# The drift share of the excess carrier energy: margin comments on an inverse problem

**1. What is being averaged.** Take a uniform, non-degenerate gas of carriers with charge of magnitude $q$ in one isotropic parabolic band of mass $m$. A carrier of velocity $\mathbf c$ has the energy $mc^2/2$. A constant field of magnitude $E$ acts, the $z$ axis points along the force, and the lattice has the temperature $T$. The distribution $f(\mathbf c)$ is steady, normalised to one and symmetric about the $z$ axis, and it falls off faster than any power of $c$. With brackets for averages over $f$, define

$$v=\langle c_z\rangle,\qquad w=\langle \tfrac12mc^2\rangle,\qquad w_0=\tfrac32k_BT,\qquad u=w-w_0 .$$

The drift energy is $K=mv^2/2$, and its share of the excess energy is $s=K/u$. We take $v>0$ and $u>0$.

**2. Where the two times come from.** With a collision term $C[f]$ that conserves the number of carriers, the Boltzmann equation is

$$\frac{qE}{m}\frac{\partial f}{\partial c_z}=C[f].$$

Multiply by $mc_z$ and by $mc^2/2$ in turn and integrate over velocity. Integration by parts turns the left side into $-qE$ and $-qEv$. The right sides define the momentum and energy relaxation times:

$$\int mc_z\,C\,d^3c=-\frac{mv}{\tau_p},\qquad \int \tfrac12mc^2\,C\,d^3c=-\frac{u}{\tau_w}.$$

Both times belong to the distribution at the field in question, so both may depend on $E$. The balances of momentum and energy read

$$qE=\frac{mv}{\tau_p},\qquad qEv=\frac{u}{\tau_w}.\tag{1}$$

**3. Why the field drops out.** Insert the first balance into the second. This gives $u=mv^2\tau_w/\tau_p$, and hence

$$s=\frac{mv^2}{2u}=\frac{\tau_p}{2\tau_w}.\tag{2}$$

No Maxwellian shape and no expansion in $E$ entered. Under the premises of comment 1, equation (2) is an identity. Times extracted from (1) therefore satisfy it whatever the data are, and a test of a transport model has to come from a further premise about those times.

**4. The factor one half, from single flights.** Let each carrier be reset to a velocity drawn from the lattice Maxwellian, at instants independent of its velocity. At a time $t$ after its last reset it has gained the velocity $qEt/m$. The starting velocity has zero mean and is independent of $t$, so

$$v=\frac{qE\langle t\rangle}{m},\qquad u=\frac{q^2E^2\langle t^2\rangle}{2m},\qquad s=\frac{\langle t\rangle^2}{\langle t^2\rangle}.$$

Random resets at a constant rate $\nu$ give exponentially distributed $t$ and $s=1/2$. They also remove momentum and excess energy at the same rate, $\tau_p=\tau_w=1/\nu$, in agreement with (2). Resets at fixed intervals $t_0$, with random phases, give uniformly distributed $t$ and $s=3/4$, with $\tau_p=t_0/2$ and $\tau_w=t_0/3$. The balances thus impose neither $\tau_p\le\tau_w$ nor $s\le1/2$.

**5. Which energy relaxes.** Define the carrier temperature by $\tfrac32k_BT_e=\langle\tfrac12m|\mathbf c-\langle\mathbf c\rangle|^2\rangle$. Then $w=K+\tfrac32k_BT_e$, so

$$\tfrac32k_B(T_e-T)=(1-s)\,u.\tag{3}$$

The bound $s\le1$ is equivalent to $T_e\ge T$. A time $\tau_T$ defined through the thermal part, $qEv=\tfrac32k_B(T_e-T)/\tau_T$, equals $\tau_w-\tau_p/2$. In that convention the share is $\tau_p/(\tau_p+2\tau_T)$. Everything below uses $\tau_w$, which refers to the total mean energy.

**6. What reduced scattering changes.** Multiply the whole collision term by a factor $\lambda$. The distribution that solved the Boltzmann equation at $E$ now solves it at $\lambda E$. Both times are divided by $\lambda$, while $v$, $w$ and $s$ keep their values. A common weakening of all scattering thus rescales the field axis and leaves the zero-field limit of $s$ unchanged.

A selective weakening does change it. Add to the random resets elastic collisions that randomise the direction at a constant rate $\nu_{\rm el}$. They remove momentum and no energy, so $1/\tau_p=\nu+\nu_{\rm el}$, $1/\tau_w=\nu$ and $s=\nu/[2(\nu+\nu_{\rm el})]$. Less elastic scattering raises this share, and less inelastic scattering lowers it. A long momentum relaxation time does not by itself fix $s$.

**7. The data and the unknowns.** Consider a model of electrons in silicon at 77 K with weak phonon scattering. It has one isotropic parabolic band with an assumed mass of 0.25 free-electron masses, and all results below are this model's. The following values were made for the exercise, as a Monte Carlo calculation of uniform transport would yield them, and rounded.

| Row | $E$ (V/cm) | $v$ (km/s) | $w$ (meV) |
|---|---|---|---|
| 1 | 200 | 19.3 | 11.2 |
| 2 | 500 | 42.7 | 16.3 |
| 3 | 1000 | 67.8 | 30.4 |
| 4 | 2500 | 94.0 | 80.4 |

Each $v$ and each $w$ has a relative standard error $r$ of 1 %, rounding included, and the eight errors are taken as independent. The model is closed by the assumed forms

$$\frac1{\tau_p}=\frac1{\tau_0}\left(1+\frac{u}{u_c}\right),\qquad \tau_w=\text{constant}.\tag{4}$$

The task is to find $\tau_0$, $u_c$, $\tau_w$ and the zero-field share $s_0=\tau_0/(2\tau_w)$, with their errors.

**8. Inverting one row.** Without using (4), the balances give

$$\tau_p=\frac{mv}{qE},\qquad \tau_w=\frac{w-w_0}{qEv},$$

where $w_0$ is 9.953 meV. Errors are propagated to first order throughout. Write $a=\delta v/v$, $b=\delta w/w$ and $g=w/u$. Since $w_0/u=g-1$, the excess energy changes by $\delta u/u=gb-(g-1)\,\delta\ln T$. Logarithmic differentiation then gives

$$\delta\ln\tau_p=a+\delta\ln m-\delta\ln E,$$

$$\delta\ln\tau_w=gb-a-(g-1)\,\delta\ln T-\delta\ln E,$$

$$\delta\ln s=2a-gb+\delta\ln m+(g-1)\,\delta\ln T.\tag{5}$$

An error in the field cancels from the share. An error in the mean energy is amplified by $g$, which grows without bound as $w$ approaches $w_0$.

**9. The two times are correlated.** Hold $m$, $E$ and $T$ fixed, and let $\sigma$ denote a standard error. The variances of $\ln\tau_p$ and $\ln\tau_w$ are $r^2$ and $(1+g^2)r^2$. The velocity error enters them with opposite signs, so their covariance is $-r^2$. The variance of their difference is the sum of the variances minus twice the covariance:

$$\frac{\sigma_s}{s}=r\sqrt{4+g^2}.\tag{6}$$

| Row | $\tau_p$ (ps) | $\tau_w$ (ps) | $s$ | $g$ | $\sigma_s/s$ (%) |
|---|---|---|---|---|---|
| 1 | 1.37 | 3.23 | 0.212 | 8.98 | 9.2 |
| 2 | 1.21 | 2.97 | 0.204 | 2.57 | 3.3 |
| 3 | 0.964 | 3.02 | 0.160 | 1.49 | 2.5 |
| 4 | 0.534 | 3.00 | 0.0891 | 1.14 | 2.3 |

Treating the two times as independent would replace the 4 under the root by 2. In row 4 that would give 1.8 % in place of 2.3 %. Row 1 lies closest to the zero-field limit that we want, and it has the largest relative error.

**10. What the velocities can determine.** Multiply the first of equations (4) by $\tau_0\tau_p$ and insert $u=mv^2\tau_w/\tau_p$. The result is a straight line in $v^2$:

$$\tau_p=\tau_0\left(1-\frac{v^2}{v_s^2}\right),\qquad v_s^2=\frac{u_c\tau_0}{m\tau_w}.\tag{7}$$

By (2) the share follows the same line, $s=s_0(1-v^2/v_s^2)$. With $\tau_p=mv/(qE)$, equation (7) is a quadratic for $v$, whose positive root gives the forward solution

$$v=\frac{2v_L}{1+\sqrt{1+4v_L^2/v_s^2}},\qquad v_L=\frac{qE\tau_0}{m},\qquad w=w_0+qEv\tau_w.\tag{8}$$

As $E\to\infty$, $v$ tends to $v_s$, which is therefore the saturation velocity. Multiplying $\tau_w$ and $u_c$ by the same factor leaves the whole curve $v(E)$ unchanged and divides $s_0$ by that factor. No number of velocity data can fix the share: at least one energy is needed.

**11. Three data for three parameters.** Take the velocities of rows 1 and 4, and the energy of row 4, which has the smallest $g$. Numerical subscripts label rows. The line (7) through the two points and the energy balance give

$$\tau_0=\frac{\tau_{p1}v_4^2-\tau_{p4}v_1^2}{v_4^2-v_1^2},\qquad v_s^2=\tau_0\,\frac{v_4^2-v_1^2}{\tau_{p1}-\tau_{p4}},\qquad \tau_w=\frac{w_4-w_0}{qE_4v_4}.$$

Then $s_0=\tau_0/(2\tau_w)$ and $u_c=mv_s^2/(2s_0)$.

**12. Carrying the errors to the parameters.** Put $x_i=v_i^2/v_s^2$. At fixed $m$ and $E_i$, the logarithmic differential of (7), multiplied by $1-x_i$, is

$$(1-x_i)\,\delta\ln\tau_0+2x_i\,\delta\ln v_s=(1+x_i)\,a_i,\qquad i=1,4.$$

The determinant of this pair of equations is $2(x_4-x_1)$, and the solution is

$$\delta\ln\tau_0=a_1+A(a_1-a_4),\qquad A=\frac{x_1(1+x_4)}{x_4-x_1},$$

$$\delta\ln v_s=a_4+B(a_4-a_1),\qquad B=\frac{(1-x_4)(1+x_1)}{2(x_4-x_1)}.$$

Both coefficients diverge when the two velocities approach each other, which is the reason for taking the outer rows. Here $x_1$ is 0.0262 and $x_4$ is 0.621, so $A$ is 0.0713 and $B$ is 0.328. At fixed $T$ we have $\delta\ln\tau_w=g_4b_4-a_4$, and therefore

$$\delta\ln s_0=(1+A)\,a_1+(1-A)\,a_4-g_4b_4,$$

$$\delta\ln u_c=(1+A+2B)(a_4-a_1)+g_4b_4.$$

The errors $a_1$, $a_4$ and $b_4$ are independent. Each relative standard error is thus $r$ times the root of the sum of the squares of their three coefficients. In particular,

$$\frac{\sigma_{s_0}}{s_0}=r\sqrt{(1+A)^2+(1-A)^2+g_4^2}.$$

| Parameter | Inferred value | Relative error (%) |
|---|---|---|
| $\tau_0$ | 1.409 ± 0.015 ps | 1.1 |
| $\tau_w$ | 2.998 ± 0.045 ps | 1.5 |
| $v_s$ | 119.3 ± 1.6 km/s | 1.4 |
| $u_c$ | 43.1 ± 1.2 meV | 2.7 |
| $s_0$ | 0.235 ± 0.004 | 1.8 |

The relative error of $s_0$ is smaller than that of the directly inverted share in any row. The gain over row 1 rests on the premise of a constant $\tau_w$, which lets the energy of row 4 replace the small difference $w_1-w_0$.

The error band of a directly inverted share opens up at weak fields, just where $s$ levels off towards $s_0$, which is 0.235. The middle curve is the share against the field from (8), with the inferred parameters at 77 K, and the outer curves lie one standard error (6) above and below it for $r$ of 1 %. The points are the shares of comment 9: row 4 lies on the middle curve by construction, and the other three fall within the band.

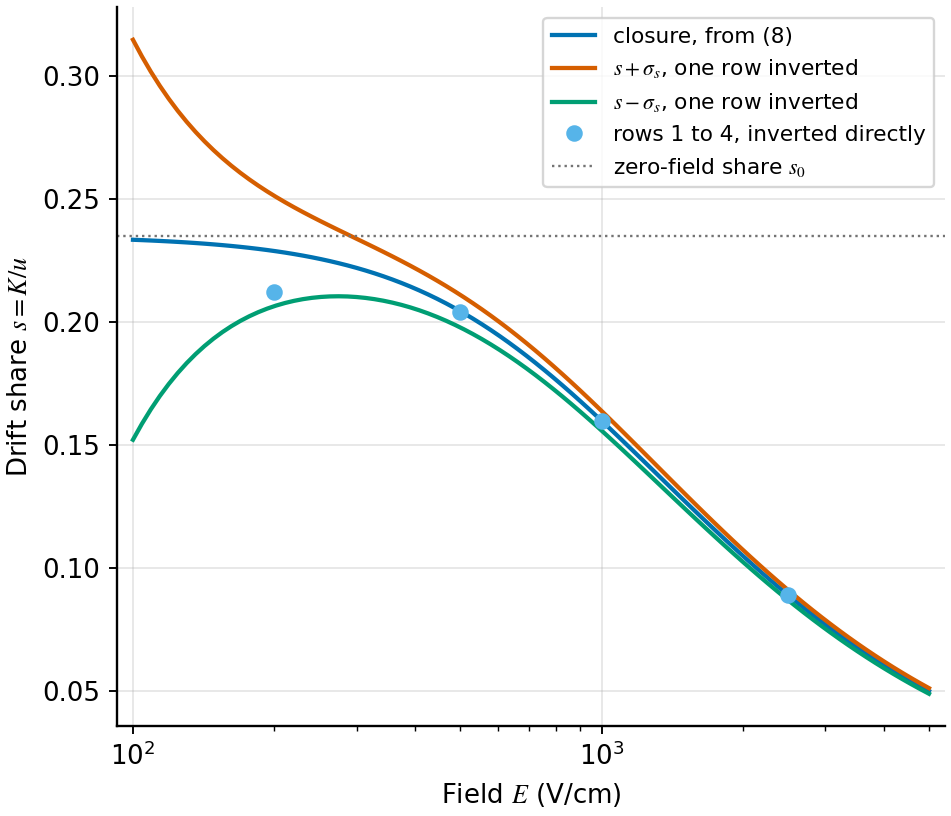

**13. The five unused data test the closure.** Equation (8) predicts them with no further freedom.

| Quantity | Predicted | Given | Given/predicted − 1 (%) |
|---|---|---|---|
| $v_2$ (km/s) | 43.09 | 42.7 | -0.9 |
| $v_3$ (km/s) | 67.44 | 67.8 | 0.5 |
| $w_1$ (meV) | 11.11 | 11.2 | 0.8 |
| $w_2$ (meV) | 16.41 | 16.3 | -0.7 |
| $w_3$ (meV) | 30.17 | 30.4 | 0.8 |

Each deviation is smaller than the standard error of the datum itself. The closure (4) is thus consistent with the data between 200 and 2500 V/cm. The limits $s_0$ and $v_s$ extend it beyond that interval.

**14. Errors common to all rows.** A common factor in the fields divides $\tau_0$ and $\tau_w$ alike and leaves $v_s$, $u_c$ and $s_0$ unchanged. A lattice temperature taken too high by 0.5 K raises the directly inverted share of row 1 by 5.2 %, according to (5). It raises $s_0$ by 0.092 %, because $T$ enters $s_0$ through row 4 alone.

Multiplying $m$ and $\tau_0$ by the same factor at fixed $u_c$ and $\tau_w$ leaves every prediction of (8) unchanged. These data therefore cannot test the assumed mass. The inferred $s_0$ is proportional to it, and the errors in comment 12 are conditional on its value.

**15. What dropping the drift energy costs.** An energy-transport description that omits $K$ reads the mean energy as a temperature $T^*$ through $w=\tfrac32k_BT^*$. By (3),

$$\frac{T^*-T}{T_e-T}=\frac1{1-s}.$$

In row 3, $T^*$ is 235 K, whereas $T_e$ is 210 K. Lowering the field does not bring this ratio to one, because by (8) both $K$ and $u$ vanish as $E^2$. The ratio tends to $1/(1-s_0)$, with the standard error $\sigma_{s_0}/(1-s_0)^2$, which gives 1.307 ± 0.007. Since $s=s_0(1-v^2/v_s^2)$ falls as the velocity rises, the relative overestimate of the temperature rise in this model is greatest in the limit of weak fields.